\section*{Exchange and resonance energy of hexagonal H$_6$ from three levels}

\textbf{Problem.} Six hydrogen atoms form a regular hexagon. Keep the covalent configurations, with one electron in each $1s$ orbital, and describe them by the effective spin Hamiltonian
\begin{equation}
H=Q+Jh,\qquad h=-\sum_{i=1}^{6}P_{i,i+1}.
\end{equation}
Here $P_{ij}$ exchanges the spins on sites $i$ and $j$, site 7 is site 1, $Q$ is the Coulomb energy and $J<0$ the exchange parameter. The following energies, measured from six separated atoms, are made up for the exercise:
\begin{equation}
E_1=-1.59~\mathrm{eV},\qquad E_2=0.65~\mathrm{eV},\qquad E_3=1.11~\mathrm{eV}.
\end{equation}
They belong to the lowest covalent singlet, the highest covalent singlet and the septet. Their errors are independent, with zero mean and standard deviation $\sigma=0.02$~eV. Find, with uncertainties, $Q$, $J$ and the resonance energy $E_{\mathrm{res}}$, the amount by which the lowest singlet lies below the mean energy of one Kekul\'e structure.

\textbf{Levels.} With $[ij]=(\alpha_i\beta_j-\beta_i\alpha_j)/\sqrt2$, the five Rumer structures spanning the singlets are
\begin{equation}
\begin{gathered}
K_1=[12][34][56],\qquad K_2=[32][54][16],\\
D_1=[14][32][56],\quad D_2=[12][54][36],\quad D_3=[52][34][16].
\end{gathered}
\end{equation}
Each bond points from an odd to an even site. A symmetry operation that interchanges these two sets reverses three bonds, but also permutes the orbitals oddly, so the signs cancel in the antisymmetrised function. The other operations produce neither sign. Hence $K=K_1+K_2$ and $D=D_1+D_2+D_3$ span the totally symmetric block.

The identities $P_{ij}[ij]=-[ij]$ and $P_{ij}[ia][bj]=[ia][bj]-[ij][ba]$ give
\begin{equation}
hK_m=D,\qquad hD_n=2(K-D_n).
\end{equation}
Thus $K_1-K_2$ has eigenvalue $0$, and the two independent differences of the $D_n$ have $-2$. In the symmetric block $hK=2D$ and $hD=6(K_1+K_2)-2D$, so
\begin{equation}
\begin{vmatrix}-\lambda&6\\2&-2-\lambda\end{vmatrix}=0,\qquad \lambda_{1,2}=-1\pm\sqrt{13}.
\end{equation}
These are the extreme singlet eigenvalues. In the septet every $P_{ij}$ equals 1, so $\lambda_3=-6$. The model therefore predicts $E_k=Q+\lambda_kJ$.

Expanding the spin functions gives $\langle K_1|K_2\rangle=1/4$ and $\langle K_m|D_n\rangle=1/2$. The mean energies of $K_1$ and $K$ are then
\begin{equation}
E_{K_1}=Q+\tfrac32J,\qquad E_K=Q+\tfrac{12}{5}J,
\end{equation}
and
\begin{equation}
E_{\mathrm{res}}=\left(\sqrt{13}-\tfrac52\right)|J|=1.106\,|J|.
\end{equation}

\textbf{Inversion.} The $\lambda_k$ have mean $-8/3$, and $\sum_k(\lambda_k+8/3)^2=128/3$. Minimising $\sum_k(E_k-Q-\lambda_kJ)^2$ yields
\begin{equation}
J=\frac{3}{128}\sum_{k=1}^{3}\left(\lambda_k+\tfrac83\right)E_k,\qquad Q=\bar E+\tfrac83J,
\end{equation}
where $\bar E$ is the mean of the three data.

\textbf{Errors.} For independent errors, two linear combinations $\sum_ka_kE_k$ and $\sum_kb_kE_k$ have covariance $\sigma^2\sum_ka_kb_k$. The weights in $J$ sum to zero, so $J$ is uncorrelated with $\bar E$, whose variance is $\sigma^2/3$. Writing $Q+\lambda J=\bar E+(\lambda+8/3)J$, we obtain
\begin{equation}
\operatorname{var}J=\frac{3\sigma^2}{128},\qquad
\operatorname{var}(Q+\lambda J)=\sigma^2\left[\frac13+\frac{3}{128}\left(\lambda+\tfrac83\right)^2\right].
\end{equation}
Setting $\lambda=0$ gives $\operatorname{var}Q=\sigma^2/2$. With one standard deviation as the uncertainty,
\begin{equation}
\begin{aligned}
J&=(-0.3127\pm0.0031)~\mathrm{eV},\\
Q&=(-0.777\pm0.014)~\mathrm{eV},\\
E_{K_1}&=(-1.246\pm0.017)~\mathrm{eV},\\
E_K&=(-1.528\pm0.019)~\mathrm{eV},\\
E_{\mathrm{res}}&=(0.3457\pm0.0034)~\mathrm{eV}.
\end{aligned}
\end{equation}
The resonance energy is better determined than $E_{K_1}$ because $Q$ cancels from it. Likewise, an error in the energy zero shifts $Q$ and leaves $J$ and $E_{\mathrm{res}}$ unchanged.

\textbf{Consistency.} Three data and two parameters leave one constraint. Projecting the data on the unit vector orthogonal to $(1,1,1)$ and $(\lambda_1,\lambda_2,\lambda_3)$ gives
\begin{equation}
\Delta=\frac{(5-\sqrt{13})E_1-(5+\sqrt{13})E_2+2\sqrt{13}\,E_3}{\sqrt{128}}.
\end{equation}
If the model holds, $\Delta$ has zero mean and standard deviation $\sigma$. The data give $\Delta=0.017$~eV, smaller than $\sigma$, so they are consistent with the nearest-neighbour covalent model.

Compared with the fitted line $Q+\lambda J$, where $Q=-0.777$~eV and $J=-0.3127$~eV, the three energies $E_k$ plotted at their eigenvalues $\lambda_k$ each deviate by less than $\sigma$. The line passes through the mean energy of one Kekul\'e structure at $\lambda=3/2$ and through the fitted lowest singlet at $\lambda_1=\sqrt{13}-1$. The gap between the horizontal lines marking these two energies is $E_{\mathrm{res}}=0.3457$~eV.

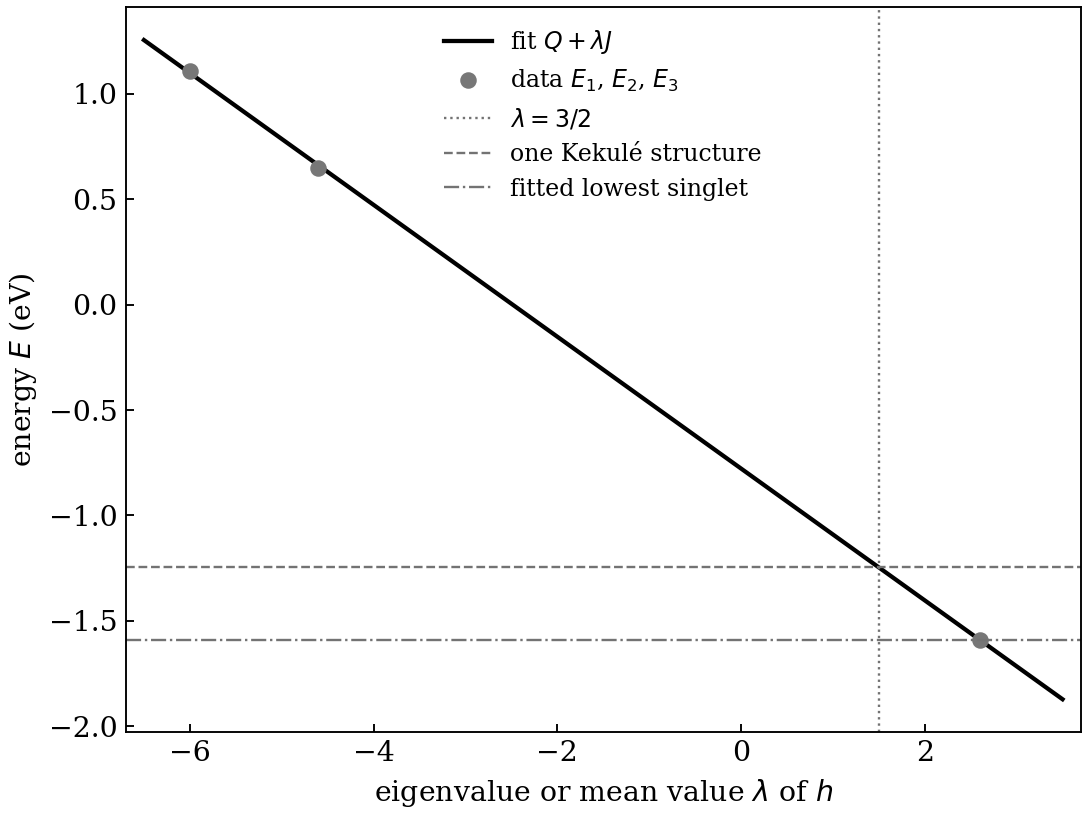

